## Distinguishing crystal-field ranks in a weakly split $J=5/2$ level

A small splitting of the Sm$^{3+}$ ground level can come from weak rank-2 and rank-4 crystal fields, or from a strong rank-6 field $B^6_0$ that acts only by mixing in higher $J$. Both can give the same three doublets, $M=\pm1/2,\pm3/2,\pm5/2$, so level positions alone can't decide. The axial $g$ factor, $g_\parallel$, can.

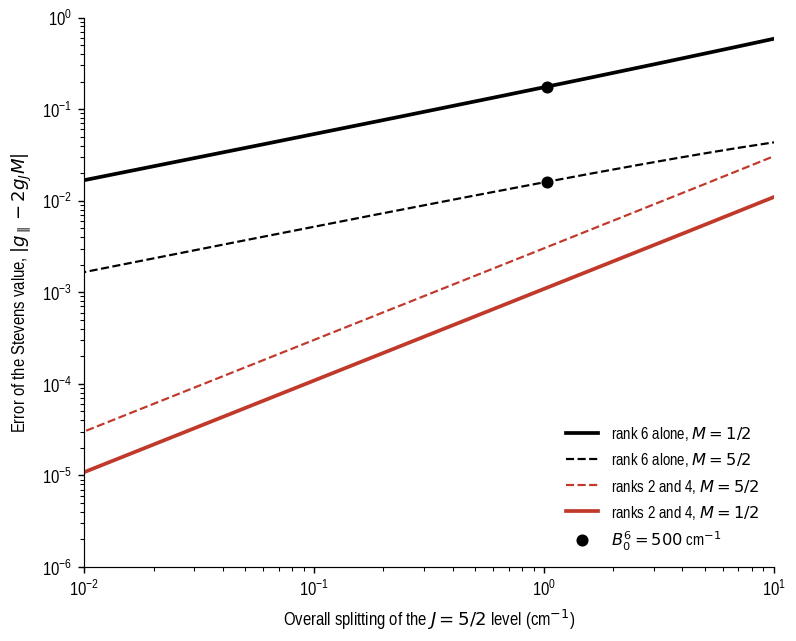

The curves come from diagonalizing a model $^6H$ term in an axial field, with the first excited level at 1000 cm$^{-1}$. They show how far $g_\parallel$ departs from the Stevens value $2g_JM$, where $g_J$ is the Landé factor. The solid black line climbs one decade while the splitting grows by two: rank 6 shifts $g_\parallel$ linearly but the levels quadratically. The red lines have twice that slope, since there both effects are linear.

**Measurement.** For a crystal split by 1 cm$^{-1}$, record electron paramagnetic resonance of the $M=\pm1/2$ doublet, with the static field along the axis. Compare the two solid lines at that splitting: an uncertainty of 0.02 in $g_\parallel$, including that of the reference $2g_JM$, separates the explanations. On the dashed lines, for $M=\pm5/2$, the same uncertainty exceeds both predicted shifts.